# Interface force sum rule for the self-consistent electron gas

**Student:** I want the slopes of the subband wave functions at an AlN/GaN interface. They depend on the self-consistent potential, and that depends on which subbands are filled. How can anyone know a sum over those slopes before solving the problem?

**Lecturer:** The separate slopes need the solution. One weighted sum of them does not:

$$\sum_i n_i\,\frac{\hbar^2}{2m}\,|\psi_i'(0)|^2=\frac{e^2 n_s}{\varepsilon}\left(N_{\rm depl}+\frac{n_s}{2}\right).$$

**Student:** Under which premises?

**Lecturer:** These four.

1. GaN fills $z>0$, and a hard wall at $z=0$ stands for the AlN barrier, so $\psi_i(0)=0$. The mass $m$ for motion along $z$ is one constant. The $\psi_i$ are real and normalised on $z>0$.
2. Subband $i$ holds $n_i\ge 0$ electrons per area, spin included, with $\sum_i n_i=n_s$. The density is $n(z)=\sum_i n_i\psi_i(z)^2$.
3. The theory is Hartree theory: the electron potential energy $V(z)$ is the mean electrostatic one, without exchange, correlation or image terms. The permittivity $\varepsilon$ is uniform in $z>0$.
4. Fixed negative charge, $-eN_{\rm depl}$ per area with $N_{\rm depl}>0$, lies deeper than the electrons, and the field behind it is zero. In the model its depth is taken to infinity, so it adds a constant to $V'$ on the whole half-line.

I take $e>0$, and a prime means $d/dz$. The potential $V$ is a self-consistent solution for the given $n_i$.

## The slope of the potential

**Student:** Then start with Poisson. I tend to lose the sign there.

**Lecturer:** The mobile charge density is $-en$, so the electrostatic potential obeys $\phi''=en/\varepsilon$. With $V=-e\phi$,

$$V''(z)=-\frac{e^2}{\varepsilon}\,n(z),\qquad V'(z)\to\frac{e^2N_{\rm depl}}{\varepsilon}\quad (z\to\infty).$$

The limit is Gauss's law applied to the fixed charge, with zero field behind it. Integrating from $z$ to infinity gives

$$V'(z)=\frac{e^2}{\varepsilon}\left[N_{\rm depl}+\int_z^\infty n(z')\,dz'\right].$$

So $V'$ is positive, and the force $-V'$ pushes each electron towards the wall.

**Student:** Where is the polarisation charge of the AlN/GaN interface? You have left it out.

**Lecturer:** It sits at $z=0$, outside the open region where I solve Poisson's equation. Its effect enters through the field just inside the GaN. Setting $z=0^+$ in the last formula gives

$$V'(0^+)=\frac{e^2}{\varepsilon}(N_{\rm depl}+n_s).$$

The charges at and behind the wall must supply this field. Once $n_s$ and $N_{\rm depl}$ are given, no further detail of those charges is needed.

## One subband

**Lecturer:** Now take one subband,

$$-\frac{\hbar^2}{2m}\psi_i''+V\psi_i=E_i\psi_i .$$

Multiply by $\psi_i'$ and integrate over $z>0$. The three terms are

$$-\frac{\hbar^2}{2m}\int_0^\infty\psi_i''\psi_i'\,dz=-\frac{\hbar^2}{4m}\Big[\psi_i'^2\Big]_0^\infty=\frac{\hbar^2}{4m}\,\psi_i'(0)^2,$$

$$\int_0^\infty V\psi_i\psi_i'\,dz=\frac12\Big[V\psi_i^2\Big]_0^\infty-\frac12\int_0^\infty V'\psi_i^2\,dz=-\frac12\langle V'\rangle_i,$$

$$E_i\int_0^\infty\psi_i\psi_i'\,dz=\frac{E_i}{2}\Big[\psi_i^2\Big]_0^\infty=0 .$$

**Student:** You dropped the boundary terms at infinity, although $V$ itself grows there.

**Lecturer:** It grows linearly. The formula for $V'$ places it between the positive constants $e^2N_{\rm depl}/\varepsilon$ and $e^2(N_{\rm depl}+n_s)/\varepsilon$. Hence $V$ rises without bound, every eigenstate is bound, and $\psi_i$ and $\psi_i'$ fall faster than any exponential $e^{-\kappa z}$. The product $V\psi_i^2$ therefore vanishes at infinity. At the wall $V$ is finite and $\psi_i$ is zero, so it vanishes there too.

Adding the terms and multiplying by two,

$$\frac{\hbar^2}{2m}\,\psi_i'(0)^2=\langle V'\rangle_i .$$

**Student:** What does that mean physically?

**Lecturer:** A force balance. In a stationary state the mean momentum is constant, so the mean total force is zero. The electrostatic force has mean $-\langle V'\rangle_i$, and the wall must supply $+\langle V'\rangle_i$. The slope at the wall thus measures the force that the wall exerts on the electron.

## All subbands

**Student:** The right side still differs from subband to subband. If I move electrons from the lowest subband to the next one, the weighted sum ought to change.

**Lecturer:** With $V$ frozen, nothing derived so far would prevent that. But premise 3 ties $V$ to the density, so moving electrons changes $V$ and every $\psi_i$ with it. Sum first:

$$P\equiv\sum_i n_i\frac{\hbar^2}{2m}\psi_i'(0)^2=\sum_i n_i\langle V'\rangle_i=\int_0^\infty n(z)V'(z)\,dz .$$

**Student:** There are infinitely many subbands at finite temperature. May you swap the sum and the integral?

**Lecturer:** Yes. Each term $n_iV'\psi_i^2$ is non-negative, so Tonelli's theorem allows the exchange. The result is finite because $V'\le V'(0^+)$ bounds it by $n_sV'(0^+)$.

Now use Poisson's equation to eliminate the density, $n=-(\varepsilon/e^2)V''$:

$$P=-\frac{\varepsilon}{e^2}\int_0^\infty V''V'\,dz=\frac{\varepsilon}{2e^2}\left[V'(0^+)^2-V'(\infty)^2\right].$$

The integrand was a total derivative, so the shape of the density has dropped out. Both end values are known:

$$P=\frac{e^2}{2\varepsilon}\left[(N_{\rm depl}+n_s)^2-N_{\rm depl}^2\right]=\frac{e^2n_s}{\varepsilon}\left(N_{\rm depl}+\frac{n_s}{2}\right).$$

This is the sum rule.

**Student:** Why do the electrons count with a half, while the fixed charge counts in full?

**Lecturer:** Insert the integral form of $V'$ instead. The fixed charge lies deeper than every electron and gives $n_sN_{\rm depl}$. The electrons give

$$\int_0^\infty dz\,n(z)\int_z^\infty dz'\,n(z')=\frac{n_s^2}{2}.$$

The region $z'>z$ is one of two mirror halves of the quadrant, and the product $n(z)n(z')$ is symmetric. The full quadrant gives $n_s^2$, so this half gives $n_s^2/2$.

**Student:** And temperature?

**Lecturer:** Thermal occupations are one admissible set of $n_i$. The proof used their signs and their sum, not a Fermi function. If $n_s$, $N_{\rm depl}$ and $\varepsilon$ are held fixed, $P$ stays fixed when the temperature changes. If heating alters one of those three quantities, its new value goes into the formula.

## Fixed charge among the electrons

**Student:** Suppose the acceptors start right at the interface. Then some of them lie in front of the electrons, against premise 4.

**Lecturer:** Then the formula must change. Let $N_>(z)$ be the number of fixed negative charges per area deeper than $z$, again with zero field behind them all. Gauss's law gives

$$V'(z)=\frac{e^2}{\varepsilon}\left[N_>(z)+\int_z^\infty n(z')\,dz'\right].$$

Let the occupied subbands be bound, so that the boundary terms still vanish. The one-subband identity then holds as before, and summing it gives

$$P=\frac{e^2}{\varepsilon}\left[\frac{n_s^2}{2}+\int_0^\infty n(z)N_>(z)\,dz\right].$$

For a uniform acceptor density $N_A$ down to depth $W$, we have $N_{\rm depl}=N_AW$ and $N_>(z)=N_A(W-z)$ for $z<W$. If the electron density beyond $W$ is set to zero,

$$P=\frac{e^2n_s}{\varepsilon}\left(N_{\rm depl}-N_A\bar z+\frac{n_s}{2}\right),\qquad \bar z=\frac1{n_s}\int_0^W z\,n(z)\,dz .$$

**Student:** So the mean depth $\bar z$ comes back, and with it the filling.

**Lecturer:** Through that one term, yes. Premise 4 removes it by putting the fixed charge behind the electrons.

## Numbers for an AlN/GaN channel

**Student:** Give me a case: an AlN/GaN channel with 3 × 10¹³ cm$^{-2}$.

**Lecturer:** For GaN I take the static dielectric constant parallel to $c$, 10.4, a compiled value at 300 K (Ioffe Institute), so $\varepsilon=10.4\,\varepsilon_0$. Two parameters are assumed: $N_{\rm depl}$ is 10¹² cm$^{-2}$, and $m$ is 0.2 free-electron masses. The results belong to this hard-wall model.

The field strength $V'/e$ takes these values:

| Quantity | Formula | Value in V/nm |
|---|---|---|
| at the wall | $e(N_{\rm depl}+n_s)/\varepsilon$ | 0.539 |
| behind the electrons | $eN_{\rm depl}/\varepsilon$ | 0.0174 |
| mean over the electrons | $e(N_{\rm depl}+n_s/2)/\varepsilon$ | 0.278 |

The last row is $P/(en_s)$, and it is the arithmetic mean of the other two. Multiplying it by $en_s$ gives the force per area between the gas and the wall,

$$P=\frac{e^2n_s}{\varepsilon}\left(N_{\rm depl}+\frac{n_s}{2}\right),$$

which is 1.34 × 10⁷ Pa.

The plot below shows $P$ and its two parts against $n_s$, with $N_{\rm depl}$ held at 10¹² cm$^{-2}$ and $\varepsilon$ at 10.4$\,\varepsilon_0$. The parts are equal at $n_s=2N_{\rm depl}$. Below this density the fixed charge gives the larger part and $P$ approaches a linear law; above it the electrons give the larger part and $P$ approaches a quadratic one.

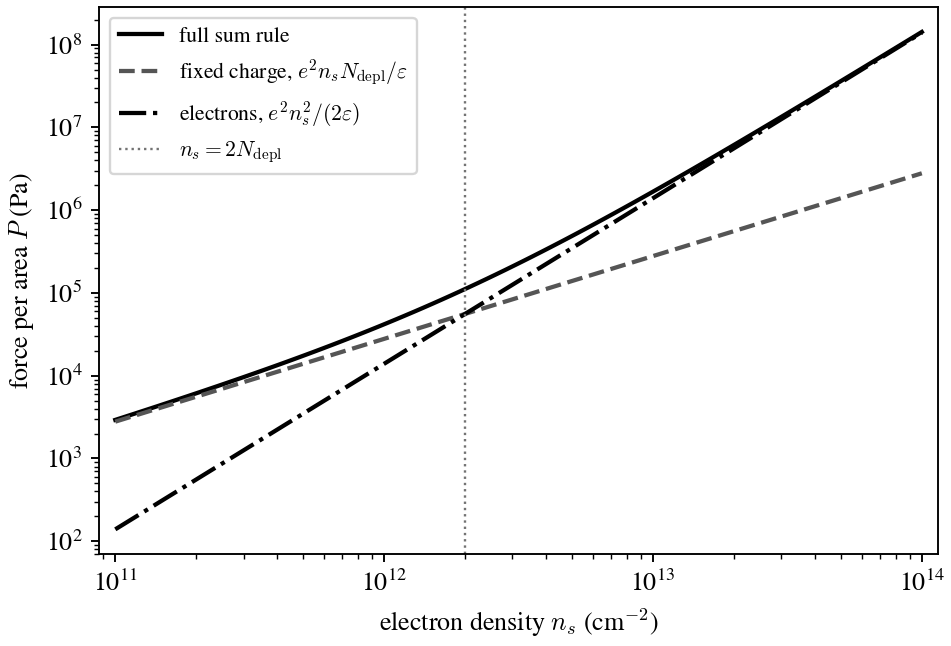

**Student:** I asked for slopes.

**Lecturer:** Divide the sum rule by $n_s\hbar^2/(2m)$:

$$\sum_i\frac{n_i}{n_s}\,\psi_i'(0)^2=\frac{2m}{\hbar^2}\,\frac{e^2}{\varepsilon}\left(N_{\rm depl}+\frac{n_s}{2}\right).$$

The right side is 1.46 nm$^{-3}$.

**Student:** So if all electrons are in the lowest subband, that number is $\psi_0'(0)^2$ itself. If several subbands are filled, it is the weighted mean of their squared slopes.

**Lecturer:** Yes. For the same $n_s$, $N_{\rm depl}$, $\varepsilon$ and $m$, both self-consistent solutions give 1.46 nm$^{-3}$.